**Oxygen potential of pure steam**

Steam at high temperature contains some H₂ and O₂ from its own dissociation. The equilibrium pressure of this O₂ fixes the oxygen potential that the steam presents to an oxidising solid. The derivation below expresses it through the steam pressure and one equilibrium constant, then uses it for the oxidation of 4H-SiC.

**1. Premises and conventions**

(a) The gas is an ideal mixture of H₂O, H₂ and O₂ at uniform temperature T and total pressure P. No other gas species is included.

(b) The gas is made from H₂O alone. No H₂ or O₂ is added, and neither element is removed selectively. Section 5 lifts this premise.

(c) The dissociation reaction has reached equilibrium. It is written for one mole of steam:

H₂O = H₂ + ½ O₂

(d) The standard pressure is p0 = 1 bar. The chemical potential of species i, per mole, is

μ(i) = μ°(i) + RT ln(p(i)/p0),

where p(i) is its partial pressure and μ°(i) depends on T alone.

The standard Gibbs energy of dissociation is ΔG° = μ°(H₂) + ½ μ°(O₂) − μ°(H₂O). The oxygen potential is counted per mole of O₂, relative to pure O₂ at p0 and the same temperature:

Δμ(O₂) = μ(O₂) − μ°(O₂) = RT ln(pO₂/p0)

Three reduced pressures shorten the algebra:

x = pO₂/p0, h = pH₂O/p0, w = P/p0

**2. The equilibrium condition**

Start with n₀ moles of H₂O and let a fraction a of them dissociate. The amounts are then

n(H₂O) = n₀(1 − a), n(H₂) = n₀a, n(O₂) = n₀a/2,

and their sum is n₀(1 + a/2). Multiplying each mole fraction by w gives the reduced pressures:

h = w(1 − a)/(1 + a/2)
pH₂/p0 = wa/(1 + a/2)
x = w(a/2)/(1 + a/2)

At constant T and P, the change of the Gibbs energy of the gas is the sum of μ(i) dn(i). With the amounts above,

dG = n₀ [μ(H₂) + ½ μ(O₂) − μ(H₂O)] da.

Inserting the chemical potentials gives

(1/n₀) dG/da = ΔG° + RT ln[(pH₂/p0) √x / h].

As a grows from 0 to 1, pH₂ and x increase while h decreases. The right side therefore increases steadily, from −∞ to +∞. It vanishes at one value of a, and there G has its minimum. The equilibrium condition is

(pH₂/p0) √x / h = K, with K = exp(−ΔG°/RT). (1)

**3. Oxygen pressure**

Equation (1) contains two unknown product pressures. The origin of the gas supplies the second relation. Each dissociated molecule gives one H₂ and half an O₂, so that

pH₂ = 2 pO₂. (2)

With (2), the numerator in (1) becomes 2x √x = 2x^(3/2). Hence

2x^(3/2) = Kh,

and raising x^(3/2) = Kh/2 to the power 2/3 gives

x = (Kh/2)^(2/3).

In terms of pressures,

**pO₂ = p0 [K pH₂O/(2p0)]^(2/3).** (3)

Under premises (a) to (d), equation (3) holds for any degree of dissociation, provided that pH₂O is the partial pressure in the equilibrated gas.

The factor 2 comes from the stoichiometric relation (2). The power 2/3 arises because H₂ and O₂ rise together: their contributions to K are proportional to x and to x^(1/2).

The constant K must belong to the reaction as written in (c). For 2 H₂O = 2 H₂ + O₂ the standard Gibbs energy is twice as large, so the constant is K₂ = K². The same oxygen pressure then reads

pO₂ = p0 [K₂ (pH₂O/p0)²/4]^(1/3).

**Replacing the partial pressure by the total pressure**

If the total pressure P is specified, pH₂O follows from the sum of the partial pressures. By (2), this sum is

P = pH₂O + pH₂ + pO₂ = pH₂O + 3 pO₂,

so h = w − 3x. The full equation for x is therefore

2x^(3/2) = K(w − 3x). (4)

For slightly dissociated steam, 3x is small compared with w, and h may be replaced by w. Call the resulting estimate x₁:

x₁ = (Kw/2)^(2/3)

To bound the error of this replacement, divide (4) by Kw = 2x₁^(3/2):

(x/x₁)^(3/2) = 1 − 3x/w

The right side lies between 0 and 1 because h is positive and smaller than w. Hence x < x₁. Any number b between 0 and 1 also satisfies b^(2/3) > b, so

x/x₁ = (1 − 3x/w)^(2/3) > 1 − 3x/w > 1 − 3x₁/w.

The relative error is thus bounded by known quantities:

0 < 1 − x/x₁ < 3x₁/w (5)

Its leading term follows from setting s = x/x₁ and d = x₁/w. The equation becomes s^(3/2) = 1 − 3ds. At d = 0 it gives s = 1, and differentiation with respect to d at that point gives (3/2) ds/dd = −3. The slope is −2, and to first order

x = x₁(1 − 2x₁/w).

**4. Oxygen potential and its dependence on temperature**

Taking the logarithm of (3) and multiplying by RT gives

Δμ(O₂) = (2/3) RT ln[K pH₂O/(2p0)].

Since RT ln K = −ΔG°, this is also

Δμ(O₂) = −(2/3) ΔG° + (2/3) RT ln[pH₂O/(2p0)]. (6)

At fixed temperature, multiplying the steam pressure by a factor f multiplies pO₂ by f^(2/3) and raises the oxygen potential by (2/3) RT ln f.

The Gibbs–Helmholtz relation states that d(ΔG°/T)/d(1/T) = ΔH°, where ΔH° is the standard enthalpy of dissociation. It follows that d ln K/d(1/T) = −ΔH°/R. Applied to (3) at fixed pH₂O, it gives

d ln(pO₂/p0)/d(1/T) = −(2/3) ΔH°/R. (7)

For positive ΔH°, the oxygen pressure therefore rises with temperature, with an apparent enthalpy of two thirds of ΔH°.

**5. Effect of added hydrogen or oxygen**

Suppose now that H₂ is added to the steam. Dissociation or recombination changes n(H₂) by twice the change of n(O₂), so the difference n(H₂) − 2n(O₂) stays equal to the amount of H₂ added. Let b be this difference expressed as a reduced pressure:

b = (pH₂ − 2pO₂)/p0

Equation (2) is replaced by pH₂/p0 = 2x + b, and (1) becomes

(2x + b) √x = Kh. (8)

Let x₀ = (Kh/2)^(2/3) be the value without additions at the same steam pressure, so that Kh = 2x₀^(3/2). The excess that halves the oxygen pressure follows by setting x = x₀/2 in (8):

b = 2x₀^(3/2)/√(x₀/2) − x₀ = (2√2 − 1) x₀ (9)

Added O₂ is treated in the same way. The conserved difference is now n(O₂) − ½ n(H₂). With e as its reduced pressure, pH₂/p0 = 2(x − e), and the equilibrium condition is

2(x − e) √x = Kh.

Setting x = 2x₀ gives the excess that doubles the oxygen pressure:

e = 2x₀ − x₀^(3/2)/√(2x₀) = (2 − 1/√2) x₀ (10)

Both excesses are of the order of the oxygen pressure itself. The purity required by premise (b) is therefore measured against pO₂, and not against the steam pressure.

**6. Driving force for the oxidation of SiC**

Consider the reaction

SiC + (3/2) O₂ = SiO₂ + CO.

SiC and SiO₂ are taken as pure phases at their standard potentials. The oxygen potential is that of the equilibrated feed steam. The CO leaves to a reservoir at a separately specified pressure pCO. The affinity per mole of SiC is

A = μ(SiC) + (3/2) μ(O₂) − μ(SiO₂) − μ(CO).

When η moles of SiC react between these reservoirs, the total Gibbs energy changes by −A dη for each step dη. A positive A therefore means that oxidation lowers the Gibbs energy.

The reaction can also be written with steam as the oxidant:

SiC + 3 H₂O = SiO₂ + CO + 3 H₂

Its affinity A′ differs from A by

A′ − A = 3 [μ(H₂O) − μ(H₂) − ½ μ(O₂)] = 0,

because the bracket vanishes at the dissociation equilibrium of the feed. Both ways of writing the reaction give the same driving force.

Let ΔG°ox be the standard Gibbs energy of the reaction with O₂. Then

A = −ΔG°ox + (3/2) RT ln(pO₂/p0) − RT ln(pCO/p0).

By (3), the oxygen term equals RT ln[K pH₂O/(2p0)], since the factors 3/2 and 2/3 cancel. Therefore

A = −ΔG°ox + RT ln[K pH₂O/(2pCO)]. (11)

Steam thus fixes the oxygen term of the driving force. The complete driving force also requires ΔG°ox and pCO.

A comparison with dry O₂ at p0 removes both of these quantities. At the same temperature and the same pCO,

A(steam) − A(O₂ at p0) = (3/2) Δμ(O₂) = RT ln[K pH₂O/(2p0)]. (12)

The potential of SiC cancels as well, so the difference (12) does not depend on the polytype.

**7. Numerical illustration: 4H-SiC in steam**

A 4H-SiC wafer is exposed to steam at P = 1 bar and 1150 °C, which is T = 1423.15 K. The dissociation is described by a model with an assumed enthalpy ΔH° = 250 kJ/mol and an assumed entropy ΔS° = 57 J/(mol K). All results below are those of this model.

The standard Gibbs energy is

ΔG° = ΔH° − TΔS° = 168.9 kJ/mol,

and the equilibrium constant is

K = exp(−ΔG°/RT) = 6.33 × 10⁻⁷.

With pH₂O replaced by P, equation (3) gives

pO₂ = 4.65 Pa, and pH₂ = 2 pO₂ = 9.29 Pa.

The bound (5) limits the relative error of the replacement to 1.4 × 10⁻⁴. Solving the equilibrium condition (1) with the full mass balance gives an actual relative error of 9.3 × 10⁻⁵.

The oxygen potential is

Δμ(O₂) = RT ln(pO₂/p0) = −118.1 kJ per mole of O₂.

By (12), the affinity for oxidising SiC differs from that in dry O₂ at p0 by

A(steam) − A(O₂ at p0) = −177.1 kJ per mole of SiC.

The negative sign means that the equilibrium driving force is smaller in steam than in dry O₂ at p0, for the same CO pressure.

At a fixed steam pressure of 1 bar, equation (9) shows that a hydrogen excess of 8.49 Pa halves pO₂. Equation (10) shows that an oxygen excess of 6.01 Pa doubles it.

Equation (8) and its counterpart for added O₂ give the oxygen pressure plotted here against the hydrogen excess b p0 or the oxygen excess e p0, at a fixed steam pressure of 1 bar and 1150 °C. Excesses far below the pO₂ of steam without additions, marked by the horizontal line, hardly change the oxygen pressure. Far above it, pO₂ approaches the oxygen excess itself, or falls as the inverse square of the hydrogen excess.

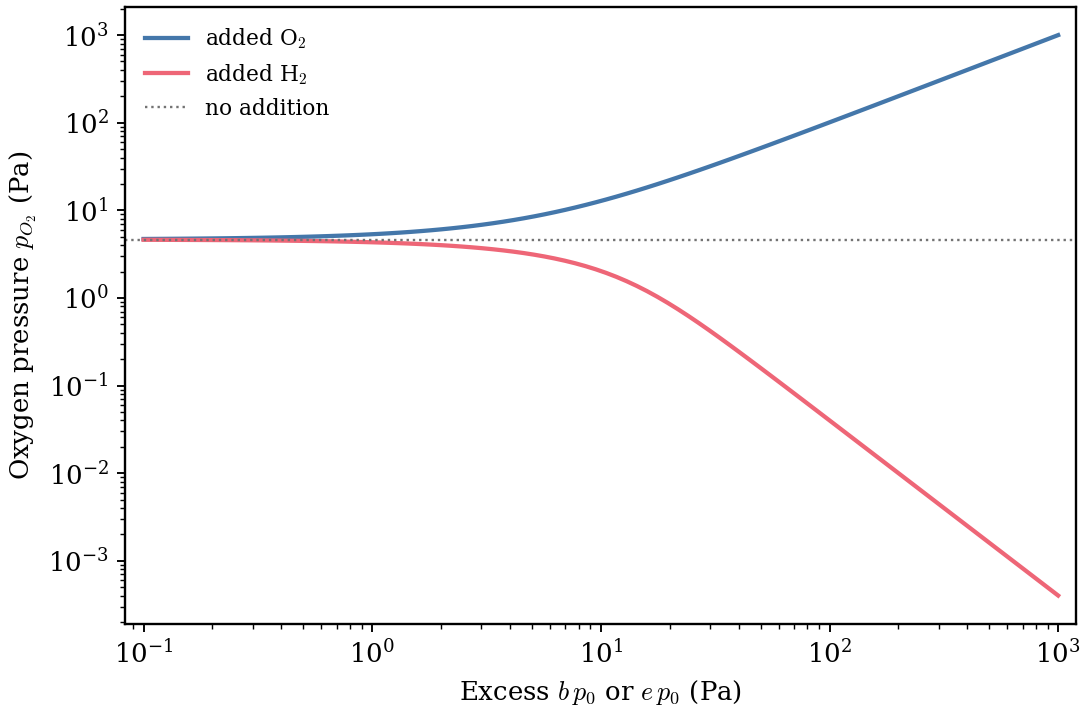

